# The Thompson spectrum and the mean energy of sputtered atoms

## Premises and conventions

**Two energies.** The $z$ axis points along the outward normal of the solid. An atom of mass $M$ moves classically, with kinetic energy $\varepsilon$ inside and $E$ after it has left. A *planar barrier* is a static potential $V(z)$, independent of the lateral coordinates, that rises monotonically from $0$ inside to $U$ outside across a layer in which the atom makes no collision. Hence $E=\varepsilon-U$.

**Which flux is meant.** Let $n(\varepsilon)\,d\varepsilon$ be the number of moving atoms per unit volume and $v$ their speed. The *internal flux* $\Phi(\varepsilon)=v\,n(\varepsilon)$ counts atoms of all directions alike. The *current* $J$ counts atoms that cross unit area of the surface per unit time. The spectrum is the distribution in $E$ of the emitted current, and mean values are taken over that current.

**What the cascade is.** Four premises define it.

1. Collisions are elastic encounters of hard spheres, each between a moving particle and an atom at rest. No energy is spent in releasing the struck atom.
2. The cascade is stationary and homogeneous, with a mean free path $\lambda$ independent of energy. An atom collides at the rate $v/\lambda$, so the number of collisions per unit volume, time and energy is $\psi=\Phi/\lambda$.
3. Ions of mass $M_i$ start $S$ recoils per unit volume and time, and each of these collisions takes place at the full ion energy $E_0$.
4. The moving atoms are isotropic, and those that approach the barrier from within have the distribution of the unbounded medium.

**Why recoil energies are uniform.** An ion deflected by the angle $\chi$ in the centre-of-mass frame transfers the energy

$$T=T_m\,\frac{1-\cos\chi}{2},\qquad T_m=\frac{4M_iM}{(M_i+M)^2}\,E_0 . \tag{1}$$

Hard spheres scatter isotropically in that frame, so $\cos\chi$ is uniformly distributed, and $T$ is uniform between $0$ and $T_m$. For two equal atoms the mass factor is 1: a collision at energy $\varepsilon'$ leaves two moving atoms, each with an energy uniform between $0$ and $\varepsilon'$. No atom exceeds $T_m$, so the emitted spectrum ends at $E_m=T_m-U$. We write $x=E_m/U$ and take $x>1/2$.

## First route: counting atoms and refracting their paths

**Where the exponent 2 comes from.** In a stationary cascade, atoms leave an energy interval by collision as fast as they enter it. They enter from ion impacts, with density $S/T_m$, and from collisions at any higher energy $\varepsilon'$, each of which supplies the density $2/\varepsilon'$:

$$\psi(\varepsilon)=\frac{S}{T_m}+2\int_\varepsilon^{T_m}\frac{\psi(\varepsilon')}{\varepsilon'}\,d\varepsilon' .$$

Differentiation gives $d\psi/d\varepsilon=-2\psi/\varepsilon$, and the equation itself fixes $\psi(T_m)=S/T_m$. Therefore $\psi=ST_m/\varepsilon^2$, and

$$\Phi(\varepsilon)=\frac{A}{\varepsilon^2}\quad(\varepsilon<T_m),\qquad A=\lambda ST_m , \tag{2}$$

with $\Phi=0$ above $T_m$. The sharp cutoff follows from the same equation.

**The first cosine.** Let $\theta'$ be the angle between an internal velocity and the normal. A solid angle $d\Omega'$ holds the fraction $d\Omega'/4\pi$ of the atoms, and these approach the surface with the velocity $v\cos\theta'$. The current that meets the barrier is

$$d^2J=\frac{A}{4\pi\varepsilon^2}\cos\theta'\,d\varepsilon\,d\Omega' .$$

**What the barrier changes.** The force is normal to the surface. It conserves the tangential momentum and the azimuth, and it takes $U$ from the energy of the normal motion. With $\theta$ the polar angle outside,

$$E\sin^2\theta=\varepsilon\sin^2\theta',\qquad E\cos^2\theta=\varepsilon\cos^2\theta'-U . \tag{3}$$

An atom escapes if $\varepsilon\cos^2\theta'>U$ and is reflected otherwise. The edge of this escape cone maps onto $\theta=\pi/2$, so the cone opens onto the whole outer hemisphere.

**Where the third power comes from.** Since $E=\varepsilon-U$ contains no angle, the Jacobian factorises into $d\varepsilon=dE$ and an angular part taken at fixed energy. With the azimuth $\varphi$, one has $\cos\theta'\,d\Omega'=\tfrac12\,d(\sin^2\theta')\,d\varphi$. The first of equations (3) then gives

$$\cos\theta'\,d\Omega'=\frac{E}{E+U}\cos\theta\,d\Omega ,$$

and the emitted current becomes

$$\frac{d^2J}{dE\,d\Omega}=\frac{A}{4\pi}\,\frac{E}{(E+U)^3}\cos\theta . \tag{4}$$

Two powers of $E+U$ belong to the cascade. The third, with the $E$ in the numerator, belongs to refraction. Energy and angle separate, so each direction has the same spectrum and each energy has a cosine distribution.

**Normalisation and peak.** The integral of $\cos\theta$ over the hemisphere is $\pi$, so

$$\frac{dJ}{dE}=\frac{A}{8U}\,f(E),\qquad f(E)=\frac{2UE}{(E+U)^3}\qquad(0<E<E_m). \tag{5}$$

This $f$ is the Thompson spectrum. Its derivative, $2U(U-2E)/(E+U)^4$, changes sign at the maximum $E=U/2$. The substitution $w=1+E/U$ gives

$$\int_0^{E_m}f\,dE=2\int_1^{1+x}\frac{w-1}{w^3}\,dw=\frac{x^2}{(1+x)^2} .$$

Thus $f$ has unit area when extended to infinity, and with a cutoff it must be divided by $x^2/(1+x)^2$.

**Why the mean needs the cutoff.** At large $E$ the product $Ef$ falls as $2U/E$, so its integral grows logarithmically with the upper limit. The same substitution gives

$$\int_0^{E_m}Ef\,dE=2U\int_1^{1+x}\frac{(w-1)^2}{w^3}\,dw=2U\left[\ln(1+x)-\frac32+\frac{2}{1+x}-\frac{1}{2(1+x)^2}\right].$$

The three terms after the logarithm add up to $-(3x^2+2x)/[2(1+x)^2]$. Division by the area leaves

$$\langle E\rangle=2U\left[\left(1+\frac1x\right)^2\ln(1+x)-\frac32-\frac1x\right]. \tag{6}$$

**What "much above $U$" buys.** For large $x$, insert $\ln(1+x)=\ln x+1/x+O(x^{-2})$. The terms in $1/x$ without a logarithm cancel, and

$$\langle E\rangle\simeq2U\left[\ln\frac{E_m}{U}-\frac32\right]. \tag{7}$$

The leading term dropped from (6) is $+4U(\ln x)/x$.

## Second route: energy flow and phase-space density

**The exponent from energy conservation.** Fix a level $\varepsilon$ and consider the group of all atoms above it. The ions feed this group with the power per unit volume

$$\int_\varepsilon^{T_m}T\,\frac{S}{T_m}\,dT=\frac{S\,(T_m^2-\varepsilon^2)}{2T_m} .$$

A collision at $\varepsilon'>\varepsilon$ conserves energy, so the group loses what is carried by those products that land below the level. On average that is $2\int_0^\varepsilon T\,dT/\varepsilon'=\varepsilon^2/\varepsilon'$. The energy of the group is constant in time, which requires

$$\varepsilon^2\int_\varepsilon^{T_m}\frac{\psi(\varepsilon')}{\varepsilon'}\,d\varepsilon'=\frac{S\,(T_m^2-\varepsilon^2)}{2T_m} .$$

Divide by $\varepsilon^2$ and differentiate: $-\psi/\varepsilon=-ST_m/\varepsilon^3$. Hence $\Phi=A/\varepsilon^2$ below $T_m$, with $A=\lambda ST_m$.

**The third power is already present inside.** Let $g\,d^3r\,d^3p$ be the number of atoms in an element of phase space. For an isotropic population, $\Phi\,d\varepsilon=v\,g\,4\pi p^2\,dp$. Since $v\,dp=d\varepsilon$ and $p^2=2M\varepsilon$, this reads $\Phi=8\pi M\varepsilon\,g$. The interior density is therefore

$$g=G(\varepsilon)=\frac{A}{8\pi M\varepsilon^3}\quad(\varepsilon<T_m),$$

and $G=0$ above $T_m$.

**Crossing the barrier without following an angle.** In the barrier layer the motion is governed by the Hamiltonian $H=p^2/2M+V(z)$, and the stationary density obeys Liouville's equation,

$$\frac{p_z}{M}\frac{\partial g}{\partial z}-\frac{dV}{dz}\frac{\partial g}{\partial p_z}=0 .$$

Both $g$ and $H$ are constant along a trajectory. Wherever a trajectory comes from the interior, it therefore carries $g=G(H)$.

**Which outer states are filled.** Take an atom outside with $p_z>0$ and trace its motion backward. Because $V\le U$, its normal momentum does not pass through zero, and it arrives in the interior. The outgoing half of momentum space is thus filled with

$$g=G(E+U)=\frac{A}{8\pi M(E+U)^3}\qquad(E<E_m). \tag{8}$$

The incoming half is empty, since no atoms are supplied from the vacuum.

**Where the numerator comes from.** The current is the integral of $g\,p_z/M$ over the outgoing momenta. A hemispherical shell has the volume $2\pi p^2\,dp$, and the mean of $p_z/M$ over it is $v/2$. It contributes $\pi p^2v\,g\,dp=2\pi ME\,g\,dE$, so

$$\frac{dJ}{dE}=\frac{A}{4}\,\frac{E}{(E+U)^3} .$$

This agrees with (5), prefactor included. Here the factor $E$ is the product of the speed and the density of free states, each proportional to $\sqrt E$. The cosine law follows because (8) does not depend on the outgoing direction.

**A variable that makes the spectrum linear.** Put $s=E/(E+U)$, so that $ds=U\,dE/(E+U)^2$. Then

$$dJ=\frac{A}{8U}\,2s\,ds,\qquad 0<s<s_m=\frac{x}{1+x} .$$

The weight $2s\,ds$ has unit area between $0$ and $1$, and it equals $f\,dE$. The fraction of emitted atoms below a given energy is consequently $s^2/s_m^2$. In this variable $f=2s(1-s)^2/U$, which is largest at $s=1/3$, that is, at $E=U/2$.

**Where the 3/2 comes from.** The energy is a geometric series, $E=Us/(1-s)=U\sum_{j\ge1}s^j$. It converges uniformly up to $s_m<1$ and may be averaged term by term:

$$\langle E\rangle=\frac{1}{s_m^2}\int_0^{s_m}E\,2s\,ds=2U\sum_{j=1}^\infty\frac{s_m^{\,j}}{j+2}=\frac{2U}{s_m^2}\left[-\ln(1-s_m)-s_m-\frac{s_m^2}{2}\right].$$

The sum is the logarithmic series with its first two terms missing. With $1-s_m=1/(1+x)$ and $1/s_m=1+1/x$ it reproduces (6). As $s_m\to1$ the two missing terms become $1+\tfrac12$, which is the constant in (7).

## What each route assumes

**Common to both.** Both routes use classical motion, the four cascade premises and a collision-free barrier of a single height $U$. The constant $A$ cancels on normalisation, so $\lambda$ and $S$ do not enter the spectrum. The ion enters it through $E_m$. The barrier steps need nothing from the cascade except an isotropic flux of the form (2), so (5) to (7) hold for any mechanism that supplies such a flux.

**The first route.** Its cascade step is a balance of particle numbers and uses the whole energy distribution of the collision products. Its barrier step uses planarity directly, through the conservation of tangential momentum in (3). Isotropy plays no part in the Jacobian. If the internal flux carries an angular factor $h(\theta')$, that factor multiplies (4), evaluated at

$$\cos^2\theta'=\frac{E\cos^2\theta+U}{E+U} .$$

Because this angle depends on both $E$ and $\theta$, isotropy is the premise that secured the separation of energy and angle in (4).

**The second route.** Its cascade step is a balance of energy and uses the mean energy that a collision carries below a level. Its barrier step uses Hamiltonian motion in a static potential, and it needs isotropy from the start, to make $g$ a function of $H$. It uses no law of refraction. Equation (8) therefore holds behind any static barrier of total rise $U$, for each outgoing state whose trajectory leads back to the interior population. The planar, monotonic form served to show that all outgoing states with $E<E_m$ do so.

**The peak depends on the exponent.** For an internal flux proportional to $\varepsilon^{-k}$ with $k>0$, either route gives a spectrum proportional to $E/(E+U)^{k+1}$. Its derivative has the sign of $U-kE$, so the maximum lies at $U/k$, provided this is below $E_m$. Reading $U$ as twice the peak energy presupposes $k=2$.

**The peak depends on what is counted.** The number of emitted atoms per unit volume and energy is proportional to $f/v$, hence to $\sqrt E/(E+U)^3$. Its derivative has the sign of $U-5E$. The density peaks at $U/5$ while the current peaks at $U/2$.

**The 3/2 depends on a sharp cutoff.** Suppose that $f$ is multiplied by the taper $1-E/E_m$. The first moment then loses $E_m^{-1}\int_0^{E_m}E^2f\,dE$, which tends to $2U$ for large $x$ because $E^2f\to2U$. The area differs from 1 by a term of order $(\ln x)/x$. The coefficient of the logarithm in (7) is thus unchanged, while $3/2$ becomes $5/2$.

## Ne⁺ on a model of aluminium

**Inputs.** Take Ne⁺ ions of energy 1 keV and mass 20.18 amu, and a model metal with the atomic mass of Al, 26.98 amu. Its barrier is an assumed parameter, $U$ = 3.5 eV, so the values below are those of the model.

| Quantity | Formula | Value |
|---|---|---|
| Largest recoil energy | (1) | 979 eV |
| Cutoff | $E_m=T_m-U$ | 976 eV |
| Reduced cutoff | $x=E_m/U$ | 279 |
| Peak | $U/2$ | 1.75 eV |
| Median | $s=s_m/\sqrt2$ | 8.35 eV |
| Mean | (6) | 29.2 eV |
| Mean for large $x$ | (7) | 28.9 eV |

**The error of the short formula.** Equation (7) lies below (6) by 0.28 eV. The leading dropped term, $4U(\ln x)/x$, is 0.28 eV.

**Why peak and mean lie far apart.** The mean is 16.7 times the peak energy because the tail carries most of the energy. The atoms above the mean make up 20% of the current and carry 77% of the emitted kinetic energy. Doubling the ion energy leaves the peak in place and raises the mean (6) by 4.74 eV, close to the increment $2U\ln2$ = 4.85 eV that (7) gives for a doubled cutoff.

The emission energy $E$ runs in the figure along a logarithmic axis up to the cutoff $E_m$ = 976 eV, with $E_0$ = 1 keV and $U$ = 3.5 eV held fixed. The curves show the spectrum (5) relative to its maximum, the share of the emitted atoms below $E$, and the share of the emitted kinetic energy that these atoms carry. At the mean the spectrum has fallen to 6.9% of its peak and the share of atoms has reached 80%, while the share of energy is only 23% and goes on rising, almost linearly in $\ln E$, up to the cutoff.

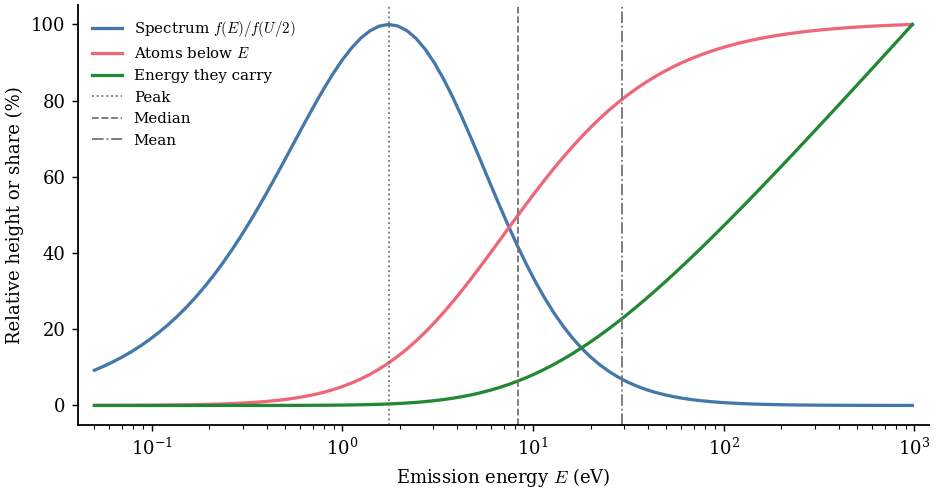

